\section*{Rayleigh streaming between two parallel plates}

A standing sound wave in a thin liquid gap drives a steady circulation. The liquid drifts one way near the plates and returns along the middle. The derivation finds the drift at the edge of each viscous layer, then the flow which this drift drives across the gap.

\subsection*{Premises and conventions}

The liquid fills $-H<y<H$ between two rigid, stationary plates. The sound wave runs along $x$, and nothing depends on the third coordinate. The angular frequency is $\omega$, the sound speed $c$, the wavenumber $k=\omega/c$ and the wavelength $\lambda=2\pi/k$. The rest density $\rho_0$, the viscosity $\mu$ and $\nu=\mu/\rho_0$ are constant, and the pressure depends on density alone. The viscous length is
\begin{equation}
\delta=\sqrt{2\nu/\omega},\qquad \delta\ll H\ll\lambda .
\end{equation}
Subscript 1 marks the oscillating fields, of first order in the wave amplitude. An overbar marks the steady velocity, of second order. Angle brackets denote the average over one period. Results are to leading order in $\delta/H$ and $kH$. Sound absorption outside the viscous layers is left out, and there is no net mass flow through at least one cross-section.

Outside the layers the oscillating velocity along $x$ is
\begin{equation}
u_1=U(x)\cos\omega t,\qquad U(x)=U_0\cos kx .
\label{eq:wave}
\end{equation}

\subsection*{Step 1: the oscillating viscous layer}

Let $\eta$ be the distance from either plate into the liquid, and $s=\eta/\delta$. Across the thin layer the oscillating pressure is uniform, so its gradient is the one that drives $U\cos\omega t$ outside. The momentum equation becomes
\begin{equation}
\frac{\partial}{\partial t}\left(u_1-U\cos\omega t\right)=\nu\frac{\partial^2u_1}{\partial\eta^2}.
\end{equation}
With no slip at $\eta=0$ and $u_1\to U\cos\omega t$ far from the plate, the solution is
\begin{equation}
u_1=U\,\mathrm{Re}\left[(1-e^{-(1+i)s})e^{i\omega t}\right],
\end{equation}
because $(1+i)^2\nu/\delta^2=i\omega$.

The velocity $v_1$ away from the plate follows from mass conservation. The density oscillates uniformly across the gap, and the layers occupy a fraction of order $\delta/H$ of it. Hence $\partial\rho_1/\partial t=-\rho_0U'\cos\omega t$, where a prime on $U$ means $d/dx$. Mass conservation then gives
\begin{equation}
\frac{\partial v_1}{\partial\eta}=\frac{\partial}{\partial x}\left(U\cos\omega t-u_1\right).
\end{equation}
Integration from the impermeable plate yields
\begin{equation}
v_1=\delta U'\,\mathrm{Re}\left[\frac{1-i}{2}\left(1-e^{-(1+i)s}\right)e^{i\omega t}\right].
\end{equation}

The average of a product of two such oscillations is half the real part of one complex amplitude times the conjugate of the other. Define
\begin{equation}
q(s)=\left|1-e^{-(1+i)s}\right|^2=1-2e^{-s}\cos s+e^{-2s}.
\end{equation}
The two averages needed below are
\begin{equation}
\langle u_1^2\rangle=\tfrac12U^2q,\qquad
\langle u_1v_1\rangle=\tfrac14\delta\,UU'q .
\label{eq:stress}
\end{equation}

\subsection*{Step 2: the steady slip}

Average the $x$ momentum equation over a period and keep second-order terms. Inside a layer, derivatives across it dominate the viscous term, so
\begin{equation}
\nu\frac{\partial^2\bar u}{\partial\eta^2}
=\frac{1}{\rho_0}\frac{\partial\bar p}{\partial x}
+\frac{\partial\langle u_1^2\rangle}{\partial x}
+\frac{\partial\langle u_1v_1\rangle}{\partial\eta}.
\end{equation}
At the outer edge $q\to1$ and the viscous term drops out to leading order. This fixes $\partial\bar p/\partial x=-\rho_0UU'$, and the thin layer transmits this pressure gradient unchanged. Insert \eqref{eq:stress} and use $\nu/\delta^2=\omega/2$:
\begin{equation}
\frac{\partial^2\bar u}{\partial s^2}
=\frac{2UU'}{\omega}\left[q-1+\frac14\frac{dq}{ds}\right].
\label{eq:layer}
\end{equation}
The bracket equals
\begin{equation}
e^{-s}\left(-\tfrac32\cos s+\tfrac12\sin s\right)+\tfrac12e^{-2s}.
\end{equation}
Its second antiderivative that decays for large $s$ is
\begin{equation}
F(s)=\tfrac14e^{-s}(3\sin s+\cos s)+\tfrac18e^{-2s},\qquad F(0)=\tfrac38 .
\end{equation}
On the scale of the layer the shear of the flow outside is of relative order $\delta/H$, so $\partial\bar u/\partial s\to0$ at the edge. With $\bar u=0$ at the plate,
\begin{equation}
\bar u=\frac{2UU'}{\omega}\left[F(s)-\tfrac38\right].
\end{equation}
The limit for large $s$ is the slip velocity
\begin{equation}
u_L(x)=-\frac{3}{4\omega}UU'
=\frac{3U_0^2}{8c}\sin2kx .
\label{eq:slip}
\end{equation}
The second form uses \eqref{eq:wave} and $\omega=ck$. Both plates see the same $U(x)$, so their slips are equal. Between $x=0$, where the oscillating velocity is greatest, and $x=\lambda/4$, where it vanishes, $u_L$ is positive: near the plates the liquid drifts toward the velocity node.

\subsection*{Step 3: why the core feels no streaming force}

Outside the layers the sound wave is irrotational and loss-free. Write $\mathbf u_1$ for its velocity. The steady force from the wave is minus the divergence of its momentum flux, and
\begin{equation}
\nabla\cdot\langle\rho_0\mathbf u_1\mathbf u_1\rangle
=\rho_0\langle(\mathbf u_1\cdot\nabla)\mathbf u_1\rangle
+\rho_0\langle\mathbf u_1\,\nabla\cdot\mathbf u_1\rangle .
\end{equation}
The first term on the right is $\nabla(\rho_0\langle|\mathbf u_1|^2\rangle/2)$, since the wave has no rotation. For the second, use $\rho_0\nabla\cdot\mathbf u_1=-\partial\rho_1/\partial t$. A time derivative can be moved from one factor to the other in a period average, with a change of sign, so the term equals $\langle\rho_1\partial\mathbf u_1/\partial t\rangle$. With $\rho_0\partial\mathbf u_1/\partial t=-c^2\nabla\rho_1$, the sum is
\begin{equation}
\nabla\Phi,\qquad
\Phi=\frac{\rho_0}{2}\langle|\mathbf u_1|^2\rangle
-\frac{c^2}{2\rho_0}\langle\rho_1^2\rangle .
\end{equation}
A gradient can be absorbed in the pressure. With $P=\bar p+\Phi$, the steady core flow obeys
\begin{equation}
\mu\nabla^2\bar{\mathbf u}=\nabla P,\qquad \nabla\cdot\bar{\mathbf u}=0 .
\label{eq:stokes}
\end{equation}
The second equation holds because density and velocity in the standing wave are a quarter period apart, which makes $\langle\rho_1\mathbf u_1\rangle=0$ in the core to leading order. The slips thus drive the core.

\subsection*{Step 4: the profile across the gap}

The slip varies along $x$ over a length of order $1/k$, while the flow varies across the gap over $H$. In \eqref{eq:stokes}, derivatives along $x$ in the viscous term are therefore smaller by $(kH)^2$. Continuity makes $\bar v$ of order $kH\,\bar u$, and the pressure variation across the gap is smaller than that along it by $(kH)^2$. Thus $P$ depends on $x$ alone to leading order, and
\begin{equation}
\mu\frac{\partial^2\bar u}{\partial y^2}=\frac{dP}{dx}.
\end{equation}
Two integrations give a parabola in $y$. Equal slips remove the term linear in $y$:
\begin{equation}
\bar u=A(x)+B(x)y^2 .
\end{equation}

Two conditions fix $A$ and $B$. First, the layers are thin, so the slip can be imposed at $y=\pm H$:
\begin{equation}
A+BH^2=u_L .
\end{equation}
Second, the plates are impermeable, so steady mass conservation makes the total flow independent of $x$. It vanishes at one section and hence at every section. The layers contribute a fraction of order $\delta/H$ to the flow balance, which leaves
\begin{equation}
\int_{-H}^{H}\bar u\,dy=2H\left(A+\tfrac13BH^2\right)=0 .
\end{equation}
Subtracting $A+BH^2/3=0$ from the slip condition gives $B=3u_L/(2H^2)$, and then $A=-u_L/2$. The streaming profile is
\begin{equation}
\boxed{\;\bar u(x,y)=\frac{u_L(x)}{2}\left(\frac{3y^2}{H^2}-1\right)\;}
\label{eq:profile}
\end{equation}

At the midplane $\bar u=-u_L/2$: the return flow has half the slip speed. Where $u_L\neq0$, the direction reverses at
\begin{equation}
|y|=\frac{H}{\sqrt3}.
\end{equation}
The flow toward the velocity node next to one plate, per unit width, is
\begin{equation}
\int_{H/\sqrt3}^{H}|\bar u|\,dy=\frac{|u_L|H}{3\sqrt3}.
\end{equation}
Continuity, with $\bar v=0$ on the midplane, supplies the transverse velocity:
\begin{equation}
\bar v=\frac{1}{2}\frac{du_L}{dx}\,y\left(1-\frac{y^2}{H^2}\right).
\end{equation}
It vanishes at both plates, as impermeability requires. Since $u_L$ changes sign every $\lambda/4$, the flow forms cells of length $\lambda/4$ and height $H$, two across the gap.

\subsection*{Step 5: the effect of finite gap width}

For the slip \eqref{eq:slip}, equations \eqref{eq:stokes} can also be solved without the thin-gap approximation. Set $\bar u=\partial\psi/\partial y$ and $\bar v=-\partial\psi/\partial x$, so that continuity holds. The curl of the momentum equation is $\nabla^4\psi=0$. With $\psi=\Psi(y)\sin Kx$ and $K=2k$, the solutions odd in $y$ are combinations of $\sinh Ky$ and $y\cosh Ky$. Zero net flow requires $\Psi(H)=0$. With $m=KH$ and a constant $D$,
\begin{equation}
\Psi=D\left[H\cosh m\,\sinh Ky-\sinh m\;y\cosh Ky\right].
\end{equation}
The slip sets $D$, which cancels from the ratio of midplane velocity to slip:
\begin{equation}
\frac{\bar u(x,0)}{u_L(x)}=\frac{\Psi'(0)}{\Psi'(H)}
=\frac{m\cosh m-\sinh m}{m-\sinh m\cosh m}
=-\frac12+\frac{m^2}{20}+O(m^4).
\label{eq:ratio}
\end{equation}
Here the primes denote $d/dy$. The leading term reproduces \eqref{eq:profile}, and the next one measures the effect of finite $H/\lambda$.

The return flow along the middle weakens as $m$ grows, and the points of reversal move toward the plates. The curves give $\bar u/u_L$ across the gap, at any fixed $x$ where $u_L\neq0$, for the parabola \eqref{eq:profile} and for the full solution with $m=1$ and $m=2$.

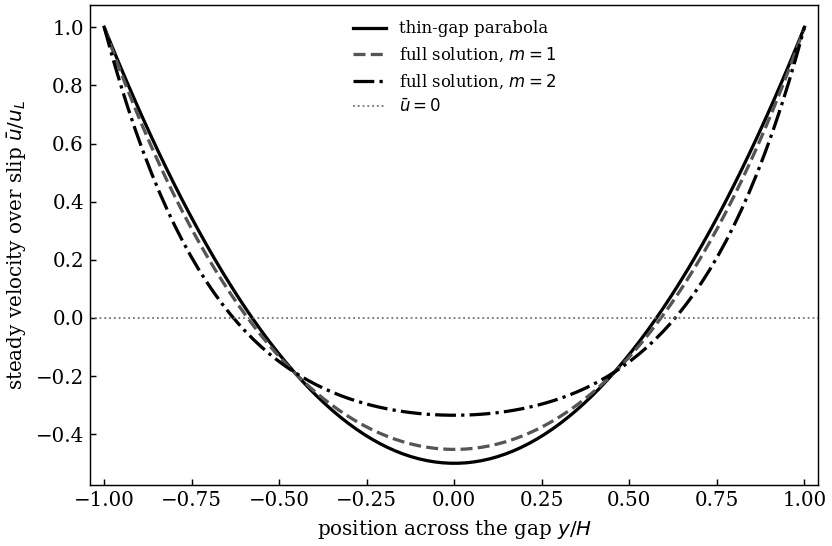

\subsection*{Numerical illustration: a wafer facing a quartz plate}

A water gap of 100 $\mu$m separates a wafer from a quartz plate, and the sound frequency is 1 MHz. Both solids are modelled as rigid walls. The water is represented by a model liquid with an assumed kinematic viscosity of 1 mm$^2$/s and an assumed sound speed of 1500 m/s. The standing wave has an assumed velocity amplitude $U_0$ of 0.4 m/s.

The half-gap is $H=$ 50 $\mu$m. The length scales are
\begin{itemize}
\item viscous length $\delta$: 0.564 $\mu$m, so $\delta/H$ is 0.0113;
\item wavelength $\lambda$: 1.50 mm, so $H/\lambda$ is 0.0333.
\end{itemize}
Both ratios are small, as the derivation requires. Steady inertia, of order $2ku_L^2$, compares with the viscous term $\nu u_L/H^2$ in the ratio $2ku_LH^2/\nu$. At the greatest slip this ratio is 8.38 × 10⁻⁴, which supports leaving steady inertia out of \eqref{eq:stokes}.

The slip is greatest at $x=\lambda/8$, where \eqref{eq:slip} gives
\begin{equation}
u_L=\frac{3U_0^2}{8c},
\end{equation}
or 40 $\mu$m/s toward the velocity node. The midplane liquid returns at 20 $\mu$m/s. Reversal occurs 28.9 $\mu$m from the midplane, which is 21.1 $\mu$m from the nearer plate.

For this gap $m=2kH$ is 0.419, and the full ratio in \eqref{eq:ratio} is −0.491. The corresponding return speed is 19.7 $\mu$m/s. In this model, finite gap width lowers the midplane speed by 1.7 percent from the parabolic result.